# Steady inhibitor coverage under displacement and redosing

Let acetylacetone be the inhibitor in a model of area-selective SiO₂ atomic layer deposition. It occupies sites on the surface that is to stay free of SiO₂. Each cycle has two parts, in this order:

1. **Deposition part.** The precursor and co-reactant steps remove a fraction $d$ of the inhibitor present. Each removal leaves an empty site.
2. **Redose.** Fresh acetylacetone fills a fraction $r$ of all sites that are empty at that moment. It removes nothing.

The number of sites is fixed, and each site holds one inhibitor unit or none. The coverage $\theta$ is the occupied fraction of the sites. Write $\theta_n$ for the coverage just after the redose of cycle $n$, and $\theta_0$ for the coverage before cycle 1 begins. Both $d$ and $r$ lie between 0 and 1, have the same values in every cycle, and are not both zero.

The result to be derived is

$$\theta_n\to\theta^*=\frac{r}{r+d-rd},\qquad \theta_n-\theta^*=\big[(1-r)(1-d)\big]^n(\theta_0-\theta^*).$$

In each cycle the deviation from $\theta^*$ is thus multiplied by $(1-r)(1-d)$.

The numerical example uses the assumed values $d=$ 0.3 and $r=$ 0.95. Its results belong to this model.

## Route 1: balance the coverage over one cycle

This route follows the total amount of inhibitor and does not ask which sites hold it.

**Predict.** The coverage is $\theta_n$ when the deposition part begins. What is it when the deposition part ends, and what fraction of the sites is then empty?

**Check.** A fraction $1-d$ of the inhibitor survives, so the coverage is $(1-d)\theta_n$. The empty fraction is $1-(1-d)\theta_n$. It includes the sites emptied a moment ago as well as those that were empty before.

The redose fills a fraction $r$ of these empty sites. Adding survivors and newcomers gives

$$\theta_{n+1}=(1-d)\theta_n+r\big[1-(1-d)\theta_n\big].$$

Collect the terms in $\theta_n$:

$$\theta_{n+1}=r+(1-r)(1-d)\,\theta_n .$$

**Predict.** What condition must a coverage meet if a whole cycle is to leave it unchanged?

**Check.** Put $\theta_{n+1}=\theta_n=\theta^*$:

$$\theta^*\big[1-(1-r)(1-d)\big]=r .$$

Expanding the product gives $(1-r)(1-d)=1-r-d+rd$, so the bracket equals $r+d-rd$. This can be written $r+d(1-r)$, which is positive unless $r$ and $d$ are both zero. Division is therefore allowed:

$$\theta^*=\frac{r}{r+d-rd}.$$

A steady value has been found, but it remains to show that the coverage goes there.

**Predict.** Subtract the steady equation $\theta^*=r+(1-r)(1-d)\theta^*$ from the equation for $\theta_{n+1}$. Which term drops out?

**Check.** The constant $r$ cancels, leaving

$$\theta_{n+1}-\theta^*=(1-r)(1-d)\,(\theta_n-\theta^*).$$

Applying this $n$ times gives

$$\theta_n-\theta^*=\big[(1-r)(1-d)\big]^n(\theta_0-\theta^*).$$

The factor $(1-r)(1-d)$ is at least 0 and, since $r+d-rd>0$, less than 1. Its powers tend to zero, so $\theta_n\to\theta^*$ from every starting coverage. This completes the first derivation.

### Numbers for the example

The deviation factor is 0.0350, and the steady coverage just after redosing is 0.9845. The table applies the cycle equation step by step to a bare surface and to a full one.

| Cycle $n$ | $\theta_n$ from $\theta_0=0$ | $\theta_n$ from $\theta_0=1$ |
|---|---|---|
| 1 | 0.950000 | 0.985000 |
| 2 | 0.983250 | 0.984475 |
| 3 | 0.984414 | 0.984457 |
| limit | 0.984456 | 0.984456 |

The factor is positive here, so the deviation keeps its sign. The first column rises towards the limit and the second falls towards it.

**Predict.** Suppose someone writes the cycle as $\theta_{n+1}=\theta_n-d\theta_n+r(1-\theta_n)$. What steady coverage follows, and which sites have been forgotten?

**Check.** Setting $\theta_{n+1}=\theta_n$ gives $d\theta=r(1-\theta)$, hence $\theta=r/(r+d)$. In the example this is 0.760, below the correct 0.984. The term $r(1-\theta_n)$ counts the sites that were empty before the deposition part. It leaves out the fraction $d\theta_n$ emptied during it, which the redose can also fill.

## Route 2: read one site's history backwards

This route starts afresh from a single site. It uses neither the cycle equation nor a steady-state condition.

Interpret $d$ as the probability that an occupied site is emptied in a deposition part, and $r$ as the probability that an empty site is filled in a redose. Now give the site two random marks in every cycle:

- a **removal mark**, with probability $d$, in the deposition part;
- a **refill mark**, with probability $r$, in the redose.

All marks are independent of one another and of the site's initial state. A removal mark empties an occupied site and does nothing to an empty one. A refill mark fills an empty site and does nothing to an occupied one. An occupied site is then emptied with probability $d$ and an empty one filled with probability $r$, as required.

**Predict.** You are told that a site has just received a refill mark. Do you need its earlier history to know its state?

**Check.** No. If it was empty, it has been filled; if it was occupied, it has stayed so. It is now occupied in either case. By the same reasoning, a site that has just received a removal mark is empty. The most recent mark therefore fixes the state, and everything before that mark is irrelevant.

Stand just after the redose of cycle $n$ and look back. There are three possibilities:

- the latest mark is a refill mark, and the site is occupied;
- the latest mark is a removal mark, and the site is empty;
- there is no mark in any of the $n$ cycles, and the site is still in its initial state.

**Predict.** What is the probability that one cycle carries no mark at all?

**Check.** Both marks must be absent, and they are independent. The probability is

$$q=(1-r)(1-d).$$

Next, let the latest mark be the refill mark of cycle $n-k$, where $k$ runs from 0 to $n-1$. The $k$ later cycles must be unmarked, which has probability $q^k$. Cycle $n-k$ must carry a refill mark, which has probability $r$.

**Predict.** Must cycle $n-k$ also be free of a removal mark?

**Check.** No. In each cycle the deposition part comes before the redose, so a removal mark in that cycle is older than the refill mark and has no influence. The probability of this case is $rq^k$, with no factor $1-d$ for cycle $n-k$ itself.

The cases for different $k$ exclude one another, so their probabilities add. The unmarked history has probability $q^n$ and leaves the site occupied with its initial probability $\theta_0$. Hence

$$\theta_n=r\sum_{k=0}^{n-1}q^k+q^n\theta_0 .$$

Since $r$ and $d$ are not both zero, at least one kind of mark has a positive probability and $q<1$. The finite geometric sum gives

$$\theta_n=\frac{r}{1-q}\,(1-q^n)+q^n\theta_0
=\frac{r}{1-q}+q^n\left(\theta_0-\frac{r}{1-q}\right).$$

**Predict.** What does $1-q$ mean, and what is it in terms of $r$ and $d$?

**Check.** It is the probability that a cycle carries at least one mark. The rule for the union of two independent events gives $1-q=r+d-rd$. As $n$ grows, $q^n\to0$ and

$$\theta_n\to\frac{r}{r+d-rd}.$$

The term in $q^n$ is the deviation, and it is multiplied by $q=(1-r)(1-d)$ in each cycle. This completes the second derivation.

The limit now has a direct meaning. It is the probability that a cycle carries a refill mark, given that it carries any mark. The most recent marked cycle decides the state, and within that cycle a refill mark has the last word.

### Account for the empty sites

**Predict.** Write down the probability that the latest mark is a removal mark in cycle $n-k$.

**Check.** That cycle must have a removal mark and no later refill mark, which has probability $d(1-r)$. The $k$ following cycles must be unmarked. Summing $d(1-r)q^k$ over all $k\ge0$ gives the steady empty fraction

$$1-\theta^*=\frac{d(1-r)}{r+d-rd}.$$

The two numerators add to $r+d(1-r)$, which is the common denominator, so the fractions add to 1. In the example the empty fraction just after redosing is 0.0155.

A mark is not the same as an event. In the example a fraction 0.95 of the sites receives a refill mark in each redose, but many of these marks fall on occupied sites. The fraction of sites actually filled is $r[1-(1-d)\theta^*]$, or 0.295 in the steady state. It equals the fraction $d\theta^*$ emptied in the deposition part, as a repeating cycle requires.

## What each route assumes

Both routes share the premises of the opening section: a fixed number of sites, one unit per site at most, constant $d$ and $r$, and a redose that can reach every empty site. In particular, a site emptied during deposition is not lost to SiO₂ growth. The routes differ in what they mean by $d$ and $r$.

**Route 1 assumes constant fractions of the totals.** The deposition part removes the fraction $d$ of all inhibitor present, and the redose fills the fraction $r$ of all empty sites. Nothing is said about which units leave or which sites fill. Neither independence nor randomness is needed.

**Route 2 assumes constant probabilities without memory.** Whether an occupied site is emptied does not depend on how long it has been occupied. Whether an empty site is filled does not depend on how it became empty. The marks are independent between cycles and between the two parts of a cycle.

The formula of Route 2 is the occupation probability of one site. If all sites have the same $d$, $r$ and $\theta_0$, it is also the expected coverage, because the mean of a sum is the sum of the means. This step does not need the sites to be independent of each other. If they are also independent, including in their initial states, the coverage of $N$ sites has variance $\theta_n(1-\theta_n)/N$. The actual coverage then approaches the expected one as $N$ grows.

**Predict.** Suppose the deposition part removes the longest-held inhibitor units first, but still a fraction $d$ of the total. Which derivation survives?

**Check.** Route 1 survives, since its balance contains the total removed and not the age of the units. The argument of Route 2 no longer applies, since the chance of removal now depends on the site's history.

## Use the result

**1. Coverage at the start of the redose.** *Predict whether it is $\theta^*$ or something lower.* The deposition part has just removed a fraction $d$, so the steady value is $(1-d)\theta^*$. In the example it is 0.689, against 0.984 after the redose. A quoted coverage therefore needs its moment in the cycle.

**2. Cycles to reach a tolerance.** Start from a bare surface and ask for a deviation below 0.0001. *Predict which quantity must be smaller than the tolerance.* With $\theta_0=0$ the size of the deviation is $q^n\theta^*$. For $0<q<1$ and a tolerance $\varepsilon<\theta^*$, the condition $q^n\theta^*<\varepsilon$ becomes

$$n>\frac{\ln(\theta^*/\varepsilon)}{\ln(1/q)} .$$

The right side is 2.74 in the example, so the smallest sufficient whole number of cycles is 3.

**3. Refill fraction for a target.** Keep $d$ and ask for a steady coverage of 0.99 just after redosing. *Predict whether $r$ must rise or fall from its value in the example.* Solving $\theta^*(r+d-rd)=r$ for $r$ gives

$$r=\frac{d\,\theta^*}{1-(1-d)\theta^*}.$$

The required value is 0.967, so $r$ must rise.

**4. Redosing after every second deposition part.** *Predict what replaces $1-d$.* Two deposition parts in a row, each removing the fraction $d$ of what it meets, leave the fraction $(1-d)^2$. Replacing $1-d$ by $(1-d)^2$ in the balance gives

$$\theta^*_{2}=\frac{r}{1-(1-r)(1-d)^2}.$$

In the example this is 0.974 just after a redose. Just before the next redose the coverage is $(1-d)^2\theta^*_2$, or 0.477, compared with 0.689 when every cycle is redosed. Here skipping a redose lowers the coverage before the next redose by 0.212 and the coverage after it by 0.0106.

How does the loss of coverage from skipping a redose depend on the refill fraction $r$? The steady coverages just after and just before a redose are plotted against $r$ at fixed $d=$ 0.3, for redosing in every cycle and after every second deposition part. As $r$ approaches 1, the two curves for the coverage after a redose meet at full coverage, while those for the coverage before it remain apart, ending at 0.70 and 0.49.

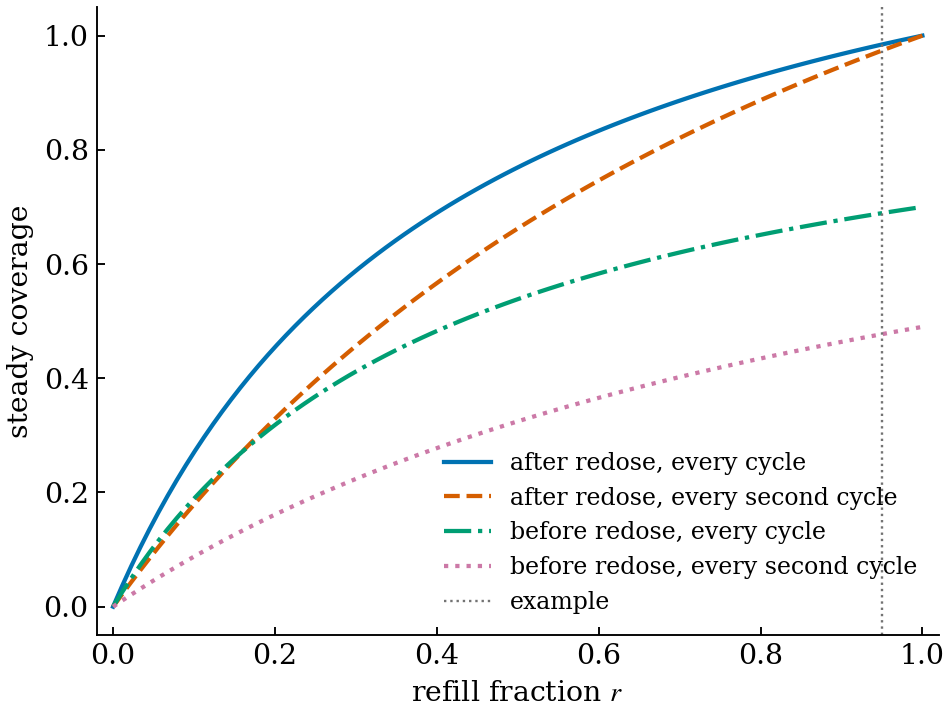

